# True low-dose-rate enhancement: notes on first- against second-order loss

**The line under comment.** A damaging species of density $p$ is generated at the rate $gR$ under a constant dose rate $R$. It is lost by a first-order step, which does the damage, and by a second-order step, which does none:

$$gR=\frac{p}{\tau}+kp^2,\qquad Y=\frac{2}{1+\sqrt{1+4kgR\tau^2}},\qquad R_c=\frac{1}{4kg\tau^2}.$$

**Conventions.** $g$ is the number of electron–hole pairs per volume and per unit dose that escape their initial mutual recombination. $Y$ is the number of damaging steps per volume and per unit dose, divided by $g$, so it is a pure number between 0 and 1. If a damaging step leaves a lasting defect with probability $\alpha$, the defect density per unit dose is $\alpha gY$. Doses are in gray, 1 Gy = 1 J/kg.

**Premises.** The densities are uniform in the oxide. The oxide field is held fixed, and $g$, $\tau$ and the other coefficients are constants.

The notes take the line piece by piece: the square, the root, the crossover, the word "true", and the steady state. The last one puts a field oxide into the result.

## Note 1. At "$kp^2$": where does the square come from?

**Problem.** In an irradiated oxide the holes settle at once in shallow traps. A trapped hole stays for a mean time $\tau$ and then moves to a site where it does damage, unless an electron recombines with it first. A free electron leaves the oxide after a mean time $\tau_n$, unless it recombines first. Recombination proceeds at the rate $cnp$, where $n$ is the density of free electrons and $c$ the capture coefficient.

(a) A trapped hole never meets another trapped hole in this scheme. Show that the steady state nevertheless contains $p^2$, and find $k$.

(b) A shortcut sets $n=gR\tau_n$, the electron density without recombination. What goes wrong?

**Solution.** (a) Each pair supplies one electron and one hole, and each recombination removes one of each. The two steady balances are

$$gR=\frac{p}{\tau}+cnp,\qquad gR=\frac{n}{\tau_n}+cnp.$$

Subtract them. Generation and recombination drop out, and

$$\frac{n}{\tau_n}=\frac{p}{\tau}\quad\Rightarrow\quad n=\frac{\tau_n}{\tau}\,p.$$

The electron density is proportional to the hole density, though not equal to it unless $\tau_n=\tau$. Put this into the hole balance:

$$gR=\frac{p}{\tau}+\frac{c\tau_n}{\tau}\,p^2,\qquad k=\frac{c\tau_n}{\tau}.$$

The coefficient $k$ is therefore not the capture coefficient. It carries the ratio of the two residence times. This changes how the crossover rate depends on $\tau$:

$$R_c=\frac{1}{4kg\tau^2}=\frac{1}{4cg\,\tau_n\tau}.$$

At fixed $c$ and $\tau_n$, doubling the residence time of the holes halves $R_c$. Reading $k$ as a constant independent of $\tau$ would have predicted a quarter.

(b) With $n=gR\tau_n$ the hole balance is linear in $p$ and gives

$$Y=\frac{p}{gR\tau}=\frac{1}{1+cg\tau_n\tau R}=\frac{1}{1+R/(4R_c)}.$$

This falls as $R^{-1}$ at high rate. The electron balance shows the error: with the shortcut, electrons leave the oxide at the rate $n/\tau_n=gR$ and recombine at the rate $cnp$ besides, so more electrons are lost than are generated. The electrons used up by recombination have to be missing from $n$. That depletion weakens the fall from $R^{-1}$ to the $R^{-1/2}$ found in Note 3.

## Note 2. At "$Y=\dots$": which root, and what is being counted?

**Problem.** Derive $Y$ from the balance, justify the sign of the root, and invert the result so that a known $Y$ gives the dose rate.

**Solution.** Damage is counted by the first-order exit, so the damaging steps per volume and time are $p/\tau$. Division by the dose rate turns "per time" into "per dose":

$$Y=\frac{p/\tau}{gR},\qquad\text{hence}\qquad p=gR\tau\,Y.$$

Insert this $p$ into the balance and divide by $gR$:

$$1=Y+kgR\tau^2\,Y^2=Y+\frac r4\,Y^2,\qquad r=\frac{R}{R_c}.$$

The two terms on the right are the fractions of the pairs that do damage and that recombine. The product of the two roots in $Y$ is $-4/r$, which is negative, so one root is positive, and a density requires that one:

$$Y=\frac{2}{r}\left(\sqrt{1+r}-1\right).$$

Multiply numerator and denominator by $\sqrt{1+r}+1$. The numerator becomes $2r$, and $r$ cancels:

$$Y=\frac{2}{1+s},\qquad s=\sqrt{1+r}=\sqrt{1+4kgR\tau^2}.$$

No root is needed for the inversion, because the quadratic is linear in $r$:

$$\frac{R}{R_c}=\frac{4(1-Y)}{Y^2}.$$

## Note 3. At "crossover at $R_c$": what happens at $R_c$, and what happens later?

**Problem.** Find the two limits of $Y$ and the local exponent of its fall. Then locate four points: $R_c$ itself, the rate at which the exponent has half its final value, the intersection of the two limiting lines, and the rate at which half of the pairs recombine.

**Solution.** For small $r$, $\sqrt{1+r}=1+r/2+\dots$, so

$$Y=1-\frac r4+\dots\qquad(r\to0).$$

This is the low-rate plateau. For large $r$ the root behaves as $\sqrt r$, so

$$Y\to\frac{2}{\sqrt r}=2\sqrt{\frac{R_c}{R}}\qquad(r\to\infty).$$

The factor 2 belongs to the limit, since $R_c$ was defined with a 4 in its denominator.

Define the local exponent as $m=-\mathrm d\ln Y/\mathrm d\ln R$. With $\mathrm ds/\mathrm dr=1/(2s)$ and $r=s^2-1=(s-1)(s+1)$,

$$m=\frac{r}{1+s}\cdot\frac{1}{2s}=\frac{s-1}{2s}.$$

It rises from 0 to $1/2$. The four points follow.

- At $R=R_c$, $s=\sqrt2$.
- Half of the final exponent, $m=1/4$, requires $s=2$, so $R=3R_c$.
- The lines $Y=1$ and $Y=2/\sqrt r$ meet at $r=4$, so $R=4R_c=1/(kg\tau^2)$.
- Half of the pairs recombine when $Y=1/2$, so $s=3$ and $R=8R_c$.

| $R/R_c$ | $Y$ | $m$ | meaning |
|---|---|---|---|
| 1 | 0.828 | 0.146 | the two terms under the root are equal |
| 3 | 2/3 | 1/4 | half of the final exponent |
| 4 | 0.618 | 0.276 | limiting lines intersect |
| 8 | 1/2 | 1/3 | both losses are equal |

So $R_c$ marks the onset of the bend. It is also the rate up to which the low-rate expansion can be used: the binomial series of $\sqrt{1+r}$ converges for $|r|<1$. A crossover read from a log–log plot by extending the two straight parts is $4R_c$, and has to be divided by 4 before it is compared with $1/(4kg\tau^2)$.

The dose rate $R$, in units of $R_c$, is varied on logarithmic axes, and the steady-state $Y$ is plotted with its two limiting lines; in these units no other parameter remains. The curve is already leaving the plateau at $R_c$, whereas the limiting lines meet only at $4R_c$, where the curve runs clearly below their corner.

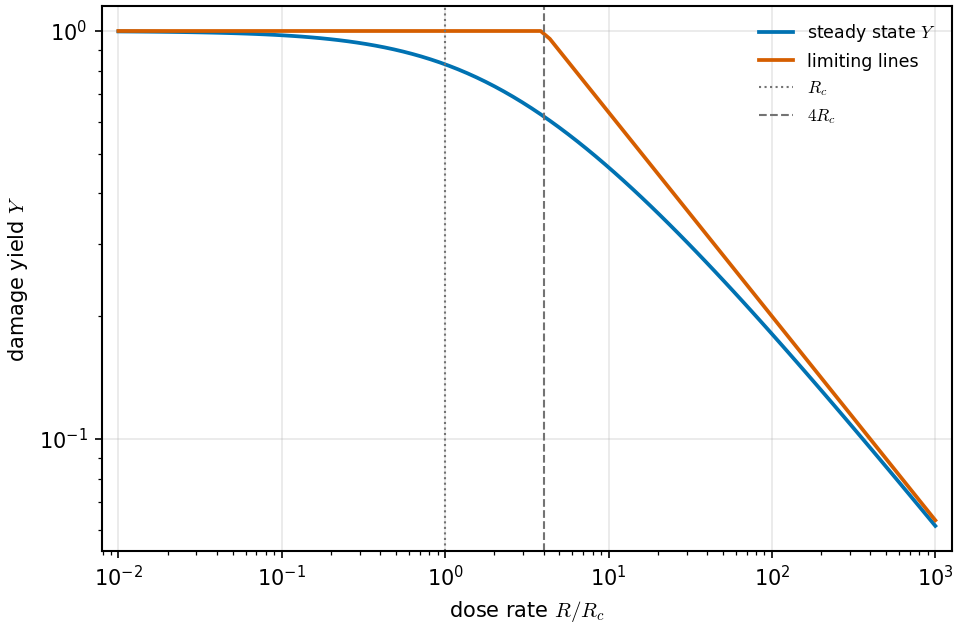

## Note 4. At "true": would waiting remove the difference?

**Problem.** Two samples receive the same dose $D$ at different rates. The slower exposure lasts longer, so slow processes have more time to finish. Call the enhancement *true* if a difference remains after both samples have been left until their shallow traps are empty. Show that first-order loss alone gives no true enhancement, although it can give an apparent one when the samples are read as the beam stops.

**Solution.** With $k=0$ the density follows

$$\frac{\mathrm dp}{\mathrm dt}=gR(t)-\frac p\tau .$$

Integrate from before the exposure to a time long after it. The density is zero at both ends, so the left side integrates to zero:

$$\int\frac p\tau\,\mathrm dt=g\int R\,\mathrm dt=gD .$$

The final number of damaging steps depends on the dose and not on the history $R(t)$. There is no true enhancement.

Now read at the end of a constant exposure of duration $T=D/R$. From $p=gR\tau(1-e^{-t/\tau})$, the fraction of the damage done by then is

$$A=\frac{1}{gD}\int_0^T\frac p\tau\,\mathrm dt=1-\frac{\tau}{T}\left(1-e^{-T/\tau}\right).$$

The subtracted term is the average of $e^{-y}$ over $0<y<T/\tau$, which falls as $T$ grows. The longer, slower exposure therefore shows more damage at this reading. The missing part is still stored as $p$, and it arrives later.

With recombination, the same integration gives

$$\int\frac p\tau\,\mathrm dt=gD-\int cnp\,\mathrm dt .$$

The last integral counts holes that no longer exist, and waiting does not bring them back. What remains is to show how this integral depends on the rate when the exposure has a beginning and an end.

## Note 5. At "steady state": what do the start and the end of the exposure add?

**Problem.** Take the limit of fast electrons, $\tau_n\to0$ with $c\tau_n=k\tau$ fixed. The exposure starts with empty traps, runs at constant $R$ for a time $T$, and is followed by a long wait. Bound the final damage per unit dose, $gY_\infty$.

**Solution.** In this limit the electrons follow the holes without delay. Their balance gives

$$\frac n{\tau_n}=\frac{gR}{1+k\tau p}.$$

The rate at which holes are generated and not recombined is the same expression, since $gR-cnp=n/\tau_n$. When the beam stops, the electrons vanish at once, and the holes still trapped all go on to do damage. The final count is thus $\int_0^T gR\,\mathrm dt/(1+k\tau p)$.

Use the scaled quantities $u=k\tau p$, $\theta=t/\tau$ and $q=kgR\tau^2=r/4$:

$$\frac{\mathrm du}{\mathrm d\theta}=\frac{q}{1+u}-u .$$

The steady value $a$ obeys $a(1+a)=q$, so $a=(s-1)/2$. Below $a$ the right side is positive, so $u$ rises from 0 towards $a$. In scaled form the final count exceeds the steady-state estimate $aT/\tau$ by

$$\Delta=\int_0^{T/\tau}\left(\frac{q}{1+u}-a\right)\mathrm d\theta .$$

Change the variable from $\theta$ to $u$. With $q=a(1+a)$ both pieces factorise:

$$\frac{q}{1+u}-a=\frac{a(a-u)}{1+u},\qquad \frac{q}{1+u}-u=\frac{(a-u)(1+a+u)}{1+u}.$$

Their ratio is free of the factor $a-u$, and with $u_T$ the value of $u$ at the end of the exposure

$$\Delta=\int_0^{u_T}\frac{a\,\mathrm du}{1+a+u}=a\ln\frac{1+a+u_T}{1+a}.$$

Divide the scaled count $aT/\tau+\Delta$ by the scaled number of generated pairs, $qT/\tau$. Since $a/q=1/(1+a)=2/(1+s)=Y$,

$$Y_\infty=Y\left[1+\frac{\tau}{T}\ln\frac{1+a+u_T}{1+a}\right].$$

Because $0<u_T<a$ and $(1+2a)/(1+a)=2s/(1+s)$, this yields two bounds:

$$Y<Y_\infty<Y(1+\delta),\qquad \delta=\frac{\tau}{T}\ln\frac{2s}{1+s}<\frac{\tau}{T}\ln2 .$$

The steady-state formula is a lower bound on the damage left after the wait, and the excess vanishes as $T/\tau$ grows. For exposures with $T\gg\tau$ the rate dependence of $Y$ therefore survives the wait: the enhancement is true in the sense of Note 4.

## Note 6. The line applied: shallow trapped holes in a field oxide

**Problem.** A model field oxide is 500 nm thick. Its assumed parameters are $g$ = 10¹⁴ cm⁻³ Gy⁻¹, $c$ = 10⁻⁶ cm³/s, $\tau_n$ = 1 ns, $\tau$ = 100 s, and a probability $\alpha$ = 0.01 that a damaging step leaves a lasting defect. One sample receives 1000 Gy at 10⁻⁴ Gy/s, another the same dose at 0.5 Gy/s. Both are then left until the shallow traps are empty. Find the crossover rate, the defects per area, and the true enhancement. Which dose rate keeps $Y$ at 0.9 or above?

**Solution.** The ratio $\tau_n/\tau$ is 1.00 × 10⁻¹¹, and the fast-electron limit of Note 5 is used. Note 1 gives

$$k=\frac{c\tau_n}{\tau},\qquad R_c=\frac{1}{4cg\tau_n\tau},$$

that is, $k$ = 1.00 × 10⁻¹⁷ cm³/s and $R_c$ = 0.0250 Gy/s. The slow exposure lies below $R_c$. The fast one lies above $8R_c$ = 0.200 Gy/s, so by Note 3 more than half of its pairs recombine.

The defects per area, for oxide thickness $d$, follow from the steady-state value as $\alpha gDd\,Y$.

| quantity | slow exposure | fast exposure |
|---|---|---|
| duration $T$ (s) | 1.00 × 10⁷ | 2000 |
| $s$ | 1.00 | 4.58 |
| $Y$ | 0.999 | 0.358 |
| bound $\delta$ on the relative excess | 9.98 × 10⁻⁹ | 0.0248 |
| defects per area (cm⁻²) | 5.00 × 10¹⁰ | 1.79 × 10¹⁰ |

The steady-state ratio of the two damages is 2.79. With the bounds of Note 5, the ratio after the wait satisfies

$$\frac{Y_L}{Y_H(1+\delta_H)}<\frac{Y_{\infty,L}}{Y_{\infty,H}}<\frac{Y_L(1+\delta_L)}{Y_H},$$

where $L$ and $H$ denote the low and the high rate. It lies between 2.72 and 2.79. In this model the slow exposure does more than twice the damage of the fast one at equal dose.

The control is the same oxide with recombination switched off, $c=0$. By Note 4 its two samples would differ by a factor of 1.05 if read as each beam stops, and by a factor of 1 after the wait. The time-dependent effect is thus too small to account for the ratio found, and it disappears, whereas the recombination effect remains.

For the last question use the inversion of Note 2 with $Y$ = 0.9:

$$R=R_c\,\frac{4(1-Y)}{Y^2},$$

which is 0.0123 Gy/s. Since $Y$ falls with $R$, every constant rate up to this one keeps $Y$ at the required value or above, and $Y_\infty>Y$ extends the guarantee to the damage left after the wait. At this limiting rate the dose of 1000 Gy takes 8.10 × 10⁴ s, against 1.00 × 10⁷ s for the slow exposure.